Student: The claim is that film growth from an ordered array of nuclei passes through a maximum above its steady value. I object at once. Each cycle is self-limiting, so how can a partly bare surface take up more than a closed film does?

Lecturer: Self-limitation fixes the deposit per area of exposed film. A hemisphere of radius R exposes 2πR² but stands on πR² of substrate, so it takes up twice what a flat film on the same footprint would. Whether that outweighs the bare ground between nuclei is what we have to compute.

Student: Then state the model first.

Lecturer: An ion beam has written defects in MoS₂ on a perfect, unbounded lattice of spacing a. We assume that each defect carries one point nucleus of HfO₂ at cycle zero, and that the MoS₂ between defects takes no film. The film has one density and grows along its surface normal by g per cycle, where g is the thickness per cycle of a closed flat film. After n cycles the film is therefore the union of hemispheres of radius R = gn. Let h be the film volume per substrate area. Growth per cycle means G = dh/dn, with n treated as continuous, so G = g dh/dR.

Student: Square or triangular lattice?

Lecturer: Both at once. Give each nucleus the cell of substrate points nearer to it than to any other nucleus. The cell has m sides, each at distance b = a/2 from the nucleus. Its area is S and its corners lie at distance c:

square: m = 4, S = a², c = a/√2
triangular: m = 6, S = (√3/2)a², c = a/√3

The corners are the last points to be covered, so the film closes at R = c. The result to prove is that G peaks at R = a/2 on both lattices, with

G = (π/2)g on the square lattice,
G = (π/√3)g on the triangular lattice,

and that on the square lattice G = 2πg(R/a)(1 − R/a) from the peak until closure.

FIRST ROUTE: EXPOSED AREA

Lecturer: In a small step dR, each piece of exposed film gains a volume equal to its area times dR. If A is the exposed area per cell, then

G/g = A/S.

For R ≤ b the hemispheres do not overlap, A = 2πR², and

G/g = 2πR²/S,

which rises with R.

Student: And after they touch? You have to remove the buried parts, and those look awkward.

Lecturer: Erect a vertical plane on each side of the cell. A point of our hemisphere beyond such a plane is nearer to the neighbouring nucleus than to ours, so it lies inside the neighbour's hemisphere and is buried. A point within all m planes is at least as far from every other nucleus as from ours, so it is not inside another hemisphere. Each plane thus cuts off a spherical cap of height R − b. By Archimedes' theorem the full cap has area 2πR(R − b). The substrate plane contains the axis of the cap and halves it, leaving πR(R − b).

Student: You will subtract m of these. What if two of them share some area? You would remove it twice.

Lecturer: Let r be the horizontal position measured from the nucleus, and let u and v be the unit normals of two cell sides. A point in both caps has u·r > b and v·r > b, hence (u + v)·r > 2b. For adjacent sides |u + v| = 2cos(π/m), so |r| > b/cos(π/m) = c. For other pairs |u + v| is smaller, which demands a larger |r|, and for opposite sides it is zero, which is impossible. Since |r| ≤ R on the hemisphere, no area is shared while R ≤ c. So for b ≤ R ≤ c

G/g = [2πR² − mπR(R − b)]/S.   (1)

Student: Put in the square lattice.

Lecturer: With m = 4 and b = a/2 the bracket is 2πR² − 4πR² + 2πaR = 2πR(a − R). Therefore

G/g = 2π(R/a)(1 − R/a),   a/2 ≤ R ≤ a/√2.

The product (R/a)(1 − R/a) is largest at R = a/2 and falls beyond it. The value there is 2π·(1/2)·(1/2) = π/2.

For the triangular lattice the bracket is πR(3a − 4R), so

G/g = (2π/√3)(R/a)(3 − 4R/a),   a/2 ≤ R ≤ a/√3.

This parabola has its vertex at R = 3a/8, before contact, so G already falls from R = a/2 onward. The value at a/2 is π/√3.

Student: You have stopped at closure. Perhaps G rises again afterwards, and then your peak is merely a local one.

Lecturer: After closure every substrate point in the cell lies beneath exposed film. Above a point at distance r from the nucleus, the surface normal makes an angle with the vertical whose cosine is √(R² − r²)/R. Dividing each substrate element dS by that cosine gives

G/g = (1/S) ∫cell R/√(R² − r²) dS,   R > c.

The integrand equals 1/√(1 − r²/R²), which decreases as R grows and tends to 1. So G falls continuously from its closure value towards g, and the maximum at a/2 is global.

Student: So closure does not bring G down to g?

Lecturer: No. On the square lattice the value at closure is 2π(1/√2)(1 − 1/√2)g = π(√2 − 1)g, which is 1.30 g. The film has no holes at that point, but it is still bumpy.

Both curves peak at R = a/2, and both are still above the flat-film value when the film closes. They show G/g against R/a for the two lattices, a scaling that leaves no dependence on the values of a and g. The triangular lattice has the higher peak and closes at the smaller radius, and after closure both curves fall towards 1.

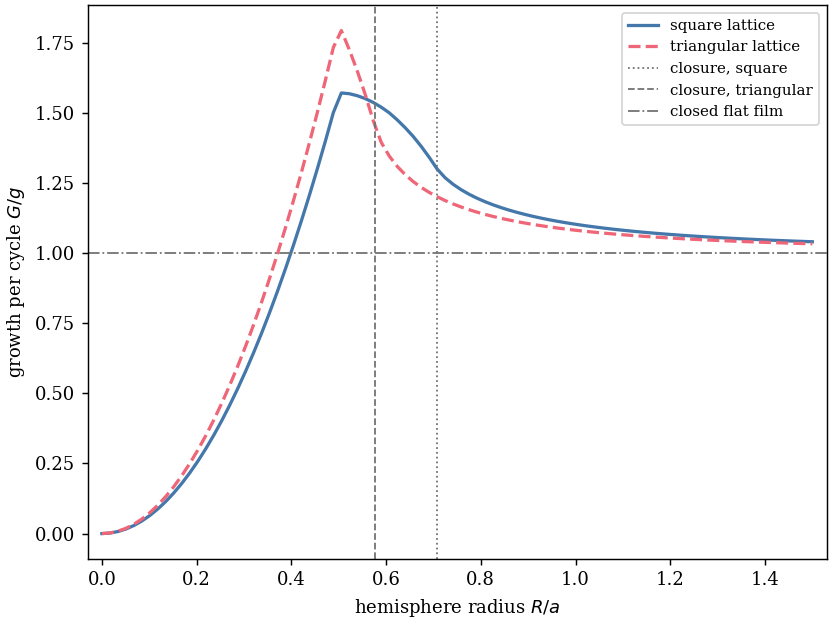

SECOND ROUTE: HORIZONTAL SLICES

Student: I would trust this more if you reached it without spherical areas.

Lecturer: Then count volume. Cut the film at height z. Each hemisphere appears as a disk of radius ρ = √(R² − z²). Let θ(ρ) be the fraction of the plane covered by disks of radius ρ centred on the lattice points. Adding the slices gives

h(R) = ∫₀ᴿ θ(√(R² − z²)) dz.

Student: Now the overlap is between disks. What is θ?

Lecturer: For ρ ≤ b, Sθ = πρ². For b ≤ ρ ≤ c, each cell side cuts a circular segment off the disk, and the inequality for r shows that the segments do not overlap. Hence

Sθ = πρ² − m[ρ² arccos(b/ρ) − b√(ρ² − b²)].

When the square bracket is differentiated, the two terms ±bρ/√(ρ² − b²) cancel, leaving 2ρ arccos(b/ρ). So

Sθ′ = 2πρ for ρ < b,
Sθ′ = 2πρ − 2mρ arccos(b/ρ) for b < ρ < c,
θ′ = 0 for ρ > c.

Student: And h has R both in the limit and in the integrand.

Lecturer: The limit contributes θ(0) = 0. The integrand contributes θ′(ρ)∂ρ/∂R, with ∂ρ/∂R = R/ρ. Therefore

G/g = dh/dR = ∫₀ᴿ θ′(ρ)(R/ρ) dz.   (2)

For R ≤ b this is (R/S)·2πR = 2πR²/S. For b ≤ R ≤ c, the slices with ρ > b are those below Z = √(R² − b²), and

G/g = (R/S)[2πR − 2mJ],   J = ∫₀ᶻ arccos(b/√(R² − z²)) dz,

where the upper limit of J is Z.

Student: That integral does not look like anything simple.

Lecturer: Differentiate it with respect to R. The end point contributes arccos 1 = 0, so

dJ/dR = ∫ bR dz / [(R² − z²)√(Z² − z²)],   z from 0 to Z.

Put z = Z sin t, which gives

dJ/dR = bR ∫ dt/(R² − Z² sin²t),   t from 0 to π/2.

Then put u = tan t and use R² − Z² = b²:

dJ/dR = bR ∫ du/(R² + b²u²) = bR·π/(2Rb) = π/2,   u from 0 to ∞.

Since J = 0 at R = b, J = (π/2)(R − b). Inserting this,

G/g = [2πR² − mπR(R − b)]/S.

For m = 4 and S = a² this is 2π(R/a)(1 − R/a), whose derivative with respect to R/a is 2π(1 − 2R/a). It vanishes at a/2 and is negative beyond. For m = 6 and S = (√3/2)a² the corresponding derivative is (2π/√3)(3 − 8R/a), which is negative from a/2 onward. Before contact G rises as R². The peaks are again (π/2)g and (π/√3)g.

Student: Can the slices also handle the time after closure?

Lecturer: Yes. Change the variable in (2) from z to ρ, with |dz| = ρ dρ/√(R² − ρ²):

G/g = ∫ θ′(ρ) R/√(R² − ρ²) dρ,   ρ from 0 to c, for R > c.

Coverage cannot shrink as the disks grow, so θ′ ≥ 0. The other factor decreases with R and tends to 1. Thus G falls towards g∫θ′dρ = gθ(c) = g, and no second maximum appears.

NUMBERS FOR THE ARRAY

Student: Give me cycles I could count.

Lecturer: Take a triangular array with its axes along the in-plane lattice vectors of MoS₂ and a spacing of 60 lattice constants. The lattice constant is 3.16 Å at 300 K (compiled value, arXiv:1605.07067), so a = 19.0 nm. For the model film we assume g = 0.1 nm per cycle. For comparison, give a square array the same spacing.

Both arrays peak at n = a/(2g) = 94.8 cycles. The peak growth per cycle is 0.157 nm on the square array and 0.181 nm on the triangular one. Closure follows at a/(√2 g) = 134 cycles and a/(√3 g) = 109 cycles, respectively. These cycle counts and growth values belong to the model, since they rest on the assumed g.

Student: A fractional cycle cannot be run.

Lecturer: The deposit of one whole cycle is the average of G over that unit interval of n. It therefore cannot exceed the calculated maximum.

WHAT EACH ROUTE ASSUMES

Student: Both routes used hemispheres. What is different about their premises?

Lecturer: The first route takes a local growth law as its premise: every exposed area element gains volume at the rate g per cycle and per area. It needs the hemispherical shape to find that area, and Archimedes' theorem to evaluate it. The seams between hemispheres are curves with no area, so they add nothing to the rate.

The second route takes the film's shape at every n as its premise: all points above the substrate within gn of a nucleus. It needs no law for the deposit per exposed area. It obtains the rate by differentiating the volume.

Student: And what do they share?

Lecturer: Point nuclei that all start at cycle zero, a perfect lattice, no growth on bare MoS₂, one film density, and doses that saturate every exposed part of the film. They also share the cell geometry that keeps the cut-off pieces apart until closure. Under these premises, the area count and the volume count give the same G at every R.